Appendix A. The rate spectrum behind a square-root stretched exponential: a misplaced peak

A.1 Model and conventions

A square-root stretched exponential with time constant τ does not have 1/τ as its most probable rate. The attempt in Section A.2 makes that identification, and its answer is wrong. Sections A.3 to A.6 expose the error, mend it and measure it.

Consider a model of a silicon nitride memory layer whose stored charge sits in many independent traps. Each trap holds the same charge, is full at t = 0, empties by first-order kinetics at a constant rate k > 0 and is not refilled. A trap of rate k is therefore still full at time t with probability exp(−kt). Let p(k) dk be the fraction of traps with rates between k and k + dk, so that p is non-negative and integrates to 1. The retained fraction of the charge is

φ(t) = ∫₀^∞ p(k) exp(−kt) dk.   (1)

As a premise of the model, the charge decays for all t ≥ 0 as

φ(t) = exp[−(t/τ)^(1/2)],   (2)

with τ = 10⁶ s. All numbers below belong to this model layer.

The most probable rate k* is defined as the position of the maximum of p(k), the density per unit rate. The retention time t_f is the time at which a fraction f of the charge has been lost, and the numerical examples use f = 0.1. The aim is to find p(k) and k*.

A.2 The wrong attempt

Step 1. To leading order at short times, (2) gives a loss 1 − φ = (t/τ)^(1/2). An integration by parts shows that

∫₀^∞ k^(−3/2) [1 − exp(−kt)] dk = 2(πt)^(1/2),   (3)

so a tail proportional to k^(−3/2) supplies the required power of t. Cutting this tail off at small k gives the trial density

p_b(k) = (b/π)^(1/2) k^(−3/2) exp(−b/k),   (4)

where b > 0 is a rate still to be fixed.

Step 2. The substitution u = (b/k)^(1/2) turns the weight p_b(k) dk into (2/√π) exp(−u²) du on 0 < u < ∞. The trial density is thus normalised for every b, and the fraction of traps faster than a rate K is

F(K) = erf[(b/K)^(1/2)].   (5)

Step 3. The logarithmic derivative of (4) is (b − 3k/2)/k². It changes sign once, from positive to negative, so the density has a single maximum, at

k* = 2b/3.   (6)

Step 4. The decay has the time constant τ, so the attempt takes the most probable rate to be its inverse:

k* = 1/τ, and hence b = 3/(2τ).   (W1, wrong)

Step 5. Inserting this b into (4) gives

p_W(k) = [3/(2πτ)]^(1/2) k^(−3/2) exp[−3/(2kτ)].   (W2, wrong)

The wrong answer is then a spectrum that peaks at 1.00 × 10⁻⁶ s⁻¹. Put into (1), it predicts a retention time of 1850 s.

A.3 The symptom

The density (W2) is positive and normalised, and it gives an initial loss proportional to t^(1/2). These properties hold for every b, so they cannot test Step 4. A test of b must involve the time scale.

At t = τ, equation (2) requires a retained fraction of 1/e = 0.368. Numerical integration of (1) with the density (W2) gives 0.0863 instead. The spectrum fails to reproduce the decay from which it was supposedly obtained.

The same fault shows at short times. With y = kt, equations (1) and (4) give

(1 − φ)/t^(1/2) = (b/π)^(1/2) ∫₀^∞ y^(−3/2) exp(−bt/y) [1 − exp(−y)] dy.

As t → 0, the factor exp(−bt/y) rises to 1. By monotone convergence and (3), the right side tends to 2b^(1/2). With b = 3/(2τ) the initial loss is therefore (6t/τ)^(1/2), which exceeds that of (2) by the factor √6 = 2.45.

A.4 The faulty line

The fault is (W1). What τ marks in (2) is the time at which the retained fraction equals 1/e. By (1), this is the condition

∫₀^∞ p(k) exp(−kτ) dk = 1/e.

If all traps shared one rate, the condition would force that rate to be 1/τ. For a spread of rates it fixes an average of exp(−kτ) over the whole population, and that is a different requirement from fixing the position of the maximum.

The density (4) is strongly skewed. By (5) and (6), a fraction erf[(3/2)^(1/2)] = 0.917 of the traps is faster than the most probable rate, whatever the value of b. Placing the peak at 1/τ gives each of these traps a survival probability below 1/e at t = τ. The integral in Section A.3 shows that the remaining slow traps do not make up the deficit.

A.5 The mended derivation

Steps 1 to 3 stand. The scale b must be fixed by evaluating (1) and comparing the result with (2). With the substitution of Step 2 and c = (bt)^(1/2), the decay produced by (4) is

φ_b(t) = (2/√π) J(c), where J(c) = ∫₀^∞ exp(−u² − c²/u²) du.

For c > 0, differentiation under the integral gives

dJ/dc = −2c ∫₀^∞ u⁻² exp(−u² − c²/u²) du.

The substitution v = c/u leaves the exponent unchanged in form and turns c u⁻² du into dv once the limits are put in order. Hence dJ/dc = −2J. Since J is continuous at c = 0, where it equals √π/2, it follows that J(c) = (√π/2) exp(−2c), and

φ_b(t) = exp[−2(bt)^(1/2)].   (7)

This agrees with (2) at every t precisely when b = 1/(4τ). The correct density is

p(k) = exp[−1/(4kτ)] / [2(πτ)^(1/2) k^(3/2)].   (8)

By the uniqueness theorem for Laplace transforms, two probability distributions on k ≥ 0 whose transforms agree for all t ≥ 0 are identical. Under the premises of Section A.1, therefore, (8) is the unique rate distribution behind (2), and starting from a trial form has lost no solution. Equation (6) now gives

k* = 1/(6τ).   (9)

At k = 1/τ the density has already fallen to e^(5/4)/6^(3/2) = 0.237 of its peak value. A logarithmic rate axis does not rescue (W1): the density per unit ln k is k p(k), whose logarithmic derivative 1/(4k²τ) − 1/(2k) vanishes at k = 1/(2τ). The median rate, found by setting F = 1/2 in (5), is 1.10/τ. Thus 1/τ lies near the middle of the population, although it is six times the rate at the peak.

The peak of the correct density (8) is six times as high as that of the wrong density (W2) and lies at one sixth of the rate. Both densities are plotted per unit rate, as τp(k) against kτ on a logarithmic axis, so the curves hold for any τ. At k = 1/τ, where the attempt puts the maximum, the correct density is already well down its fast side.

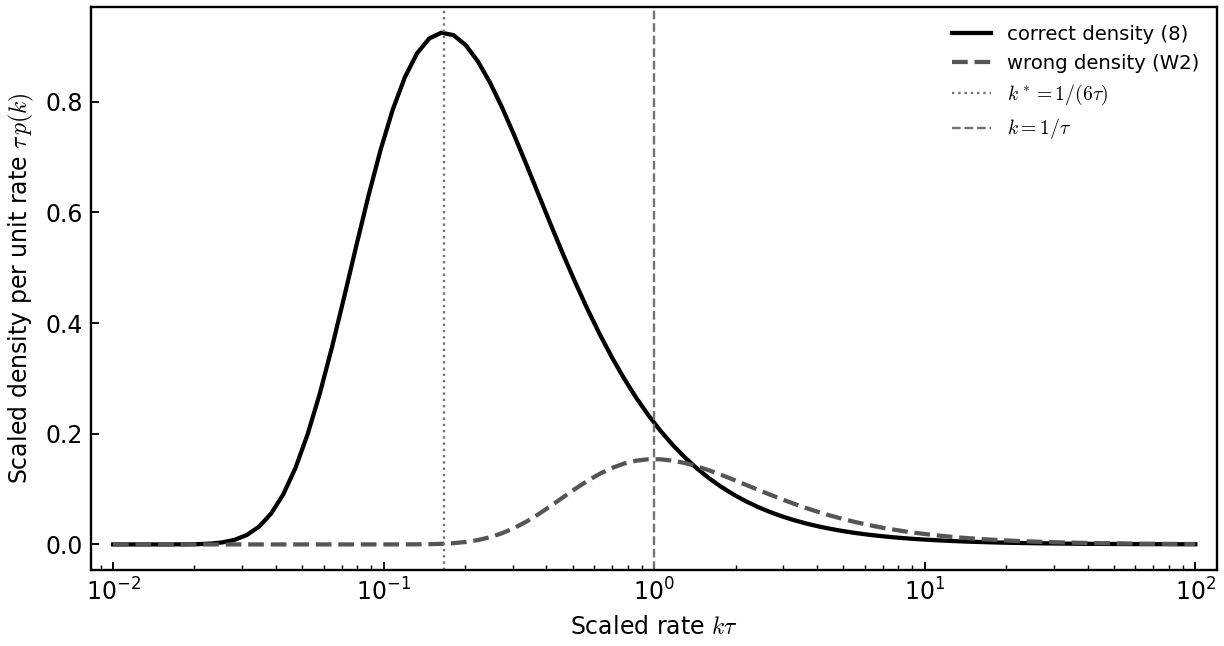

The mean rate cannot serve as a scale either. The contribution to it from rates up to K is

∫₀^K k p(k) dk = [K/(πτ)]^(1/2) exp[−1/(4Kτ)] − (1/(2τ)) erfc[1/(4Kτ)^(1/2)],   (10)

since both sides vanish as K → 0 and have the same derivative with respect to K. The first term grows as K^(1/2) while the second stays bounded, so the mean rate is infinite. Correspondingly, the loss rate −dφ/dt = φ/[2(tτ)^(1/2)] obtained from (2) diverges as t → 0.

A.6 Size of the error

The wrong value of b is six times the correct one. Hence p_W(k) = p(k/6)/6: the attempt multiplies every rate by 6. By (7), the decay it predicts is

φ_W(t) = exp[−(6t/τ)^(1/2)] = φ(6t).

Solving φ(t_f) = 1 − f with (2) gives

t_f = τ [ln(1 − f)]²,   (11)

and the wrong spectrum gives one sixth of this for every loss criterion f. For the model layer the two sets of results are as follows.

Most probable rate: wrong 1.00 × 10⁻⁶ s⁻¹, correct 1.67 × 10⁻⁷ s⁻¹.
Fraction of traps faster than 1/τ: wrong 0.917, correct 0.520.
Charge fraction retained at t = τ: wrong 0.0863, correct 0.368.
Retention time for f = 0.1: wrong 1850 s, correct 1.11 × 10⁴ s.

With s = (t/τ)^(1/2), the error in the retained fraction is φ − φ_W = exp(−s) − exp(−√6 s). It is positive for every t > 0, and setting its derivative to zero places its maximum at s = (ln √6)/(√6 − 1). This corresponds to t = 3.82 × 10⁵ s, at which time the wrong spectrum understates the charge remaining in the layer by 31.9 % of the charge initially stored.